# Why does a capillary oxygen cell follow $-\ln(1-x)$, and why doesn't it notice the pressure?

I look after a fab pump room in which the dry pumps are purged with nitrogen. The oxygen deficiency cell on the wall is an electrochemical sensor behind a capillary. It is calibrated in supply air of 21 % oxygen, displays a number proportional to its current, and trips when that number falls to 19.5 %. For the current at oxygen mole fraction $x$ I was given

$$i=-\frac{nFADp}{LRT}\,\ln(1-x),$$

together with the claim that it is independent of total pressure and scales as $T^{0.75}$.

Fick's law gives me $nFADpx/(LRT)$, with no logarithm, and that looks proportional to the partial pressure $px$. Where does the logarithm come from? How can $p$ stand in the formula and not matter? And can any of this move my alarm point when purge nitrogen leaks into the room?

---

## Answer

The logarithm comes from the gas drifting toward the electrode to replace the oxygen consumed there. The pressure cancels because $D\propto1/p$. The temperature exponent depends on the law of force between the molecules, and it does move the alarm point. The eight problems below derive these statements in turn.

**Conventions.** The capillary is straight, with diameter $d$, area $A=\pi d^2/4$ and length $L\gg d$. The coordinate $z$ runs from the mouth, $z=0$, to the electrode, $z=L$, and molar fluxes are positive toward the electrode. The local oxygen mole fraction is $y(z)$, with $y(0)=x$ and $y(L)=x_L$, where $0<x<1$. The reduction current $i$ counts as positive. $F$, $R$ and $k_B$ are the Faraday, gas and Boltzmann constants.

**Premises.**

1. The gas is an ideal binary mixture of oxygen and nitrogen at uniform pressure $p$ and temperature $T$, so the total molar concentration $c=p/(RT)$ is uniform.
2. The mean free path is much smaller than $d$. This is the molecular-diffusion regime, and the binary diffusion coefficient $D$ is taken as independent of composition.
3. Transport is steady and one-dimensional, and the gas at the mouth has the composition of the room.
4. The electrode takes $n$ electrons per oxygen molecule, carries no other current, releases no gas and does not absorb nitrogen. For the model reaction $\mathrm{O_2+2H_2O+4e^-\to4OH^-}$, $n=4$.

### Problem 1. The flux through a gas that stands still

*Express the oxygen flux $J$ through $y$ and its gradient.*

**Solution.** In a steady state nothing accumulates, so the oxygen flux $J$ and the nitrogen flux $J_{\mathrm N}$ are both independent of $z$. The nitrogen flux vanishes at the electrode, and therefore it vanishes along the whole capillary.

Fick's law gives the flux relative to the molar-average motion of the mixture. In the frame of the capillary we must add the oxygen carried by that motion:

$$J=-cD\,\frac{dy}{dz}+y\,(J+J_{\mathrm N}).$$

Setting $J_{\mathrm N}=0$ and solving for $J$ gives

$$J=-\frac{cD}{1-y}\,\frac{dy}{dz}.\tag{1}$$

The mixture thus drifts inward at the speed $u=J/c$, which is the Stefan flow. The drift carries nitrogen inward at the rate $(1-y)J$. By (1) this equals $cD\,d(1-y)/dz$, the rate at which nitrogen diffuses back out, so the nitrogen as a whole stays at rest.

### Problem 2. The profile and the current

*Find $y(z)$ and the current for given end values $x$ and $x_L$.*

**Solution.** Equation (1) can be written as

$$\frac{d}{dz}\ln(1-y)=\frac{J}{cD}.$$

The right side is constant, so integration from the mouth gives

$$1-y(z)=(1-x)\,\exp\!\left(\frac{Jz}{cD}\right).\tag{2}$$

The nitrogen fraction rises exponentially toward the electrode. Define

$$\Lambda(x)=\int_0^x\frac{dy}{1-y}=-\ln(1-x).$$

Putting $z=L$ in (2) then gives $J=(cD/L)\,[\Lambda(x)-\Lambda(x_L)]$. The electrode consumes $AJ$ moles of oxygen per unit time, and by Faraday's law

$$i=nFAJ=\frac{nFADp}{LRT}\,\bigl[\Lambda(x)-\Lambda(x_L)\bigr].\tag{3}$$

### Problem 3. When the capillary sets the current

*Let the electrode consume oxygen at the first-order molar rate $\kappa c\,x_L$, where $\kappa$ has the dimension of volume per time. Find the current for large $\kappa$, and bound the shortfall at finite $\kappa$.*

**Solution.** Consumption equals supply, $\kappa c\,x_L=AJ$. With the Damköhler number $\mathrm{Da}=\kappa L/(AD)$ this reads

$$\mathrm{Da}\;x_L+\Lambda(x_L)=\Lambda(x).\tag{4}$$

The left side increases steadily with $x_L$. It is zero at $x_L=0$ and exceeds $\Lambda(x)$ at $x_L=x$, so there is one root between them. Since $x_L<\Lambda(x)/\mathrm{Da}$, the root tends to zero as $\mathrm{Da}\to\infty$, and (3) becomes the **diffusion-limited current**

$$\boxed{\,i_{\lim}=-\frac{nFADp}{LRT}\,\ln(1-x)\,}\tag{5}$$

At finite Da the relative shortfall is $\delta=1-i/i_{\lim}=\Lambda(x_L)/\Lambda(x)$. For $0\le y\le x_L$ the integrand of $\Lambda$ lies between $1$ and $1/(1-x)$, which gives

$$(1-x)\,\Lambda(x_L)\le x_L\le\Lambda(x_L).$$

Inserting these two bounds into (4) yields

$$\frac{1}{1+\mathrm{Da}}\le\delta\le\frac{1}{1+(1-x)\,\mathrm{Da}}.$$

For an assumed Da of 500, the current in supply air lies between 0.200 % and 0.253 % below the limit. No further increase in electrode activity can raise it by more than that. From here on we take the limit and write $i$ for $i_{\lim}$.

### Problem 4. Where the linear law went

*Recover the linear law and identify what it leaves out.*

**Solution.** Expanding the logarithm gives

$$\Lambda(x)=x+\frac{x^2}{2}+\frac{x^3}{3}+\dots,\tag{6}$$

so for $x\ll1$

$$i\simeq\frac{nFADp\,x}{LRT},$$

with a leading relative correction of $x/2$. This is the expression you found from Fick's law.

To see what is missing, average the flux $J=-cD\,dy/dz+yJ$ over the length of the capillary, with $x_L=0$:

$$J=\frac{cDx}{L}+\bar y\,J,\qquad \bar y=\frac1L\int_0^L y\,dz.$$

The linear law is the first term, the mean diffusive flux. The second term is the oxygen carried by the drift. Since $J=cD\Lambda(x)/L$, its share is $\bar y=1-x/\Lambda(x)$. In supply air $\Lambda$ is 0.2357, and the drift carries 10.9 % of the length-averaged flux.

### Problem 5. Pressure and temperature

*Model the collision between an oxygen and a nitrogen molecule classically, by the repulsive potential $U(r)=Kr^{-\nu}$ with $\nu>1$. How does (5) depend on $p$ and $T$ at fixed $x$?*

**Solution.** We use the first Chapman–Enskog approximation for a dilute gas with elastic binary collisions:

$$D=\frac{3}{16}\,\frac{k_BT}{p}\,\sqrt{\frac{2\pi k_BT}{\mu}}\;\frac{1}{\bar\sigma},\qquad \bar\sigma=\frac12\int_0^\infty\varepsilon^2e^{-\varepsilon}\,\sigma_m(\varepsilon k_BT)\,d\varepsilon.$$

Here $\mu$ is the reduced mass of the pair, and $\sigma_m(E)$ is its momentum-transfer cross section at collision energy $E$. The composition does not appear, in agreement with premise 2.

If $r$ is measured in units of $r_E=(K/E)^{1/\nu}$, the ratio $U/E$ becomes $(r/r_E)^{-\nu}$, which contains neither $K$ nor $E$ separately. The deflection angle is then a function of the impact parameter divided by $r_E$, and so $\sigma_m\propto r_E^2\propto E^{-2/\nu}$. The thermal average is

$$\bar\sigma=\tfrac12\,\Gamma\!\left(3-\frac2\nu\right)\sigma_m(k_BT)\propto T^{-2/\nu}.$$

With $D_0$ the value at a reference state $(T_0,p_0)$, it follows that

$$D=D_0\,\frac{p_0}{p}\left(\frac{T}{T_0}\right)^{3/2+2/\nu}.$$

The current contains $D$ through the product $Dp/T$, and therefore

$$i=\frac{nFAD_0p_0}{LRT_0}\left(\frac{T}{T_0}\right)^{s}\Lambda(x),\qquad s=\frac12+\frac2\nu.\tag{7}$$

The pressure has cancelled. Doubling it doubles the number of oxygen molecules per volume and halves their diffusion coefficient, which leaves the flux unchanged. The cell responds to mole fraction, and a change of partial pressure at fixed $x$ and $T$ does not alter its steady current.

The hard-sphere limit $\nu\to\infty$ gives $s=1/2$. For the model gas we assume $\nu$ = 8, which gives $D\propto T^{7/4}/p$ and $s=3/4$. The exponent you were quoted thus holds for a gas whose diffusion coefficient rises as $T^{7/4}$.

### Problem 6. A model cell

*Assume a capillary with $d$ = 0.1 mm and $L$ = 5 mm, and a model gas with an assumed $D_0$ = 0.2 cm²/s and an assumed viscosity $\eta$ = 2 × 10⁻⁵ Pa s. The cell is calibrated at $T_0$ = 293 K and $p_0$ = 100 kPa in air with $x_0$ = 21 %. Find the calibration current $i_0$ and its temperature coefficient, and check premises 1 and 2.*

**Solution.** The prefactor in (7) is 0.498 mA. Multiplying by $\Lambda(x_0)$ gives $i_0$ = 0.117 mA. The relative temperature coefficient is $\partial\ln i/\partial T=s/T$, or 0.256 % per kelvin at $T_0$. These values, and those that follow, belong to the model.

For premise 2, define the mean free path by $\ell=3D/\bar v$, where $\bar v=\sqrt{8k_BT/(\pi m)}$ is the mean speed of an oxygen molecule of mass $m$ = 32 amu. At calibration $\bar v$ is 440 m/s and $\ell$ is 136 nm, which is less than a hundredth of the diameter.

For premise 1, the drift speed $u=D\Lambda/L$ is 0.943 mm/s. A Poiseuille flow with this mean speed needs the pressure difference

$$\Delta p=\frac{32\eta Lu}{d^2}=\frac{32\eta D\Lambda}{d^2}.$$

This is 0.30 Pa, a fraction 3.0 × 10⁻⁶ of the total pressure.

### Problem 7. What a linear display shows

*The display shows $x_{\mathrm d}=x_0\,i/i_0$ and trips when $x_{\mathrm d}$ falls to the set point $x_s$. Find the display error and the true mole fraction at the trip.*

**Solution.** The geometry and $D_0$ cancel in the ratio of two currents from (7):

$$x_{\mathrm d}=x_0\left(\frac{T}{T_0}\right)^{s}\frac{\Lambda(x)}{\Lambda(x_0)}.\tag{8}$$

First take $T=T_0$. By (6), $\Lambda(x)/x$ increases with $x$, so $x_{\mathrm d}<x$ for $0<x<x_0$. At the calibration temperature the display understates the oxygen in a depleted room, and the alarm comes early.

The difference $x-x_{\mathrm d}$ vanishes at $x=0$ and at $x=x_0$. It peaks where $dx_{\mathrm d}/dx=1$, that is, where $1/(1-x)=\Lambda(x_0)/x_0$. This happens at $x$ = 10.9 %, where the display is low by 0.62 percentage points.

For general $T$, setting $x_{\mathrm d}=x_s$ in (8) and solving for $x$ gives the true mole fraction at the trip:

$$x_{\mathrm{trip}}=1-(1-x_0)^{\,(x_s/x_0)\,(T_0/T)^s}.\tag{9}$$

This decreases as $T$ rises, so a warmer cell lets the oxygen fall further before it trips. Solved for temperature instead, the same condition says that the trip occurs at a chosen mole fraction $x_*$ when

$$T=T_0\left[\frac{x_s\,\Lambda(x_0)}{x_0\,\Lambda(x_*)}\right]^{1/s}.\tag{10}$$

### Problem 8. The nitrogen-purged pump room

*Assume a well-mixed model room of volume $V$ = 60 m³, ventilated with supply air at an assumed $Q_a$ = 0.11 m³/s. At $t=0$ a purge line breaks and releases nitrogen at an assumed $Q_n$ = 0.01 m³/s. Both flows are measured at the room's temperature and pressure, and the exhaust removes their sum. The room starts at $x_0$, and the cell shares its constant temperature and pressure. When does the alarm, set to $x_s$ = 19.5 %, trip at room temperatures of 283, 293, 298 and 308 K? What changes at 90 kPa, and how should the trip be corrected?*

**Solution.** The oxygen balance of the room is

$$V\frac{dx}{dt}=Q_ax_0-(Q_a+Q_n)\,x.$$

Its solution is

$$x(t)=x_\infty+(x_0-x_\infty)\,e^{-t/\tau},\qquad x_\infty=\frac{Q_ax_0}{Q_a+Q_n},\qquad \tau=\frac{V}{Q_a+Q_n}.$$

Here $x_\infty$ = 19.25 % and $\tau$ = 500 s. The diffusion time of the capillary, $L^2/D_0$ = 1.25 s, is less than a hundredth of $\tau$, and we take the cell to follow the steady current (7) at each instant.

The room reaches a mole fraction $x_*$ between $x_\infty$ and $x_0$ at

$$t=\tau\,\ln\frac{x_0-x_\infty}{x_*-x_\infty}.\tag{11}$$

The true oxygen fraction therefore crosses the set point after 973 s. Equations (8), (9) and (11) give the behaviour of the linear display:

| $T$ (K) | Display before the leak (%) | $x_{\mathrm{trip}}$ (%) | Time of trip (s) |
|---|---|---|---|
| 283 | 20.46 | 20.12 | 349 |
| 293 | 21.00 | 19.66 | 727 |
| 298 | 21.27 | 19.44 | 1119 |
| 308 | 21.80 | 19.01 | no trip |

**Temperature.** At the calibration temperature the logarithm brings the alarm forward by 246 s. Equation (10) with $x_*=x_s$ shows that this margin is used up at 296.6 K, which is 3.6 K above calibration. In a warmer room the alarm is late.

Equation (10) with $x_*=x_\infty$ gives 302.3 K. Above this temperature $x_{\mathrm{trip}}$ lies below the level at which the room settles, and this leak does not trip the alarm. At 308 K the display settles at 19.77 % while the room holds 19.25 %.

The two temperatures found from (10) are the vertical lines in the figure, where the trip level (9), plotted against $T$ for $s=3/4$ and calibration at 293 K, falls through the set point $x_s$ = 19.5 % and then through the settled level $x_\infty$ = 19.25 %. The alarm is early below 296.6 K, late between the two lines, and silent for this leak above 302.3 K. A cell obeying the linear law would trip at the lower level $x_s(T_0/T)^s$, which crosses the set point at the calibration temperature itself.

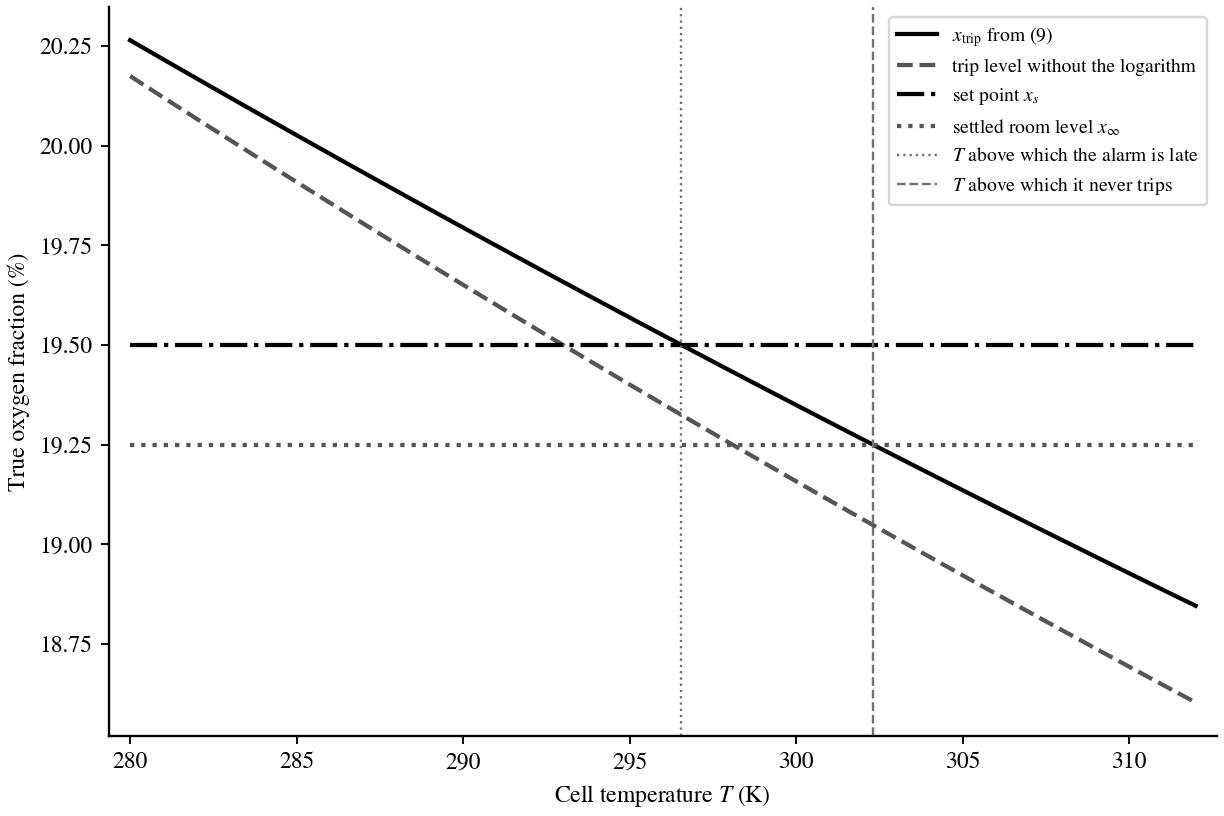

**Pressure.** Equations (8) to (11) do not contain $p$, so the table is the same at 90 kPa. The oxygen partial pressure of the supply air has meanwhile dropped from 21 to 18.9 kPa, and the cell does not register that drop.

**Correction.** With the cell temperature measured, inverting (7) gives the true mole fraction,

$$x=1-(1-x_0)^{\,(i/i_0)\,(T_0/T)^s}.$$

Equivalently, the interlock should trip when the current falls to

$$i_s=i_0\left(\frac{T}{T_0}\right)^{s}\frac{\Lambda(x_s)}{\Lambda(x_0)}.$$

For the model cell this is 0.1080 mA at 293 K and 0.1121 mA at 308 K. With this threshold the alarm trips at a true 19.5 % oxygen, 973 s after the purge line breaks, at all four temperatures and both pressures.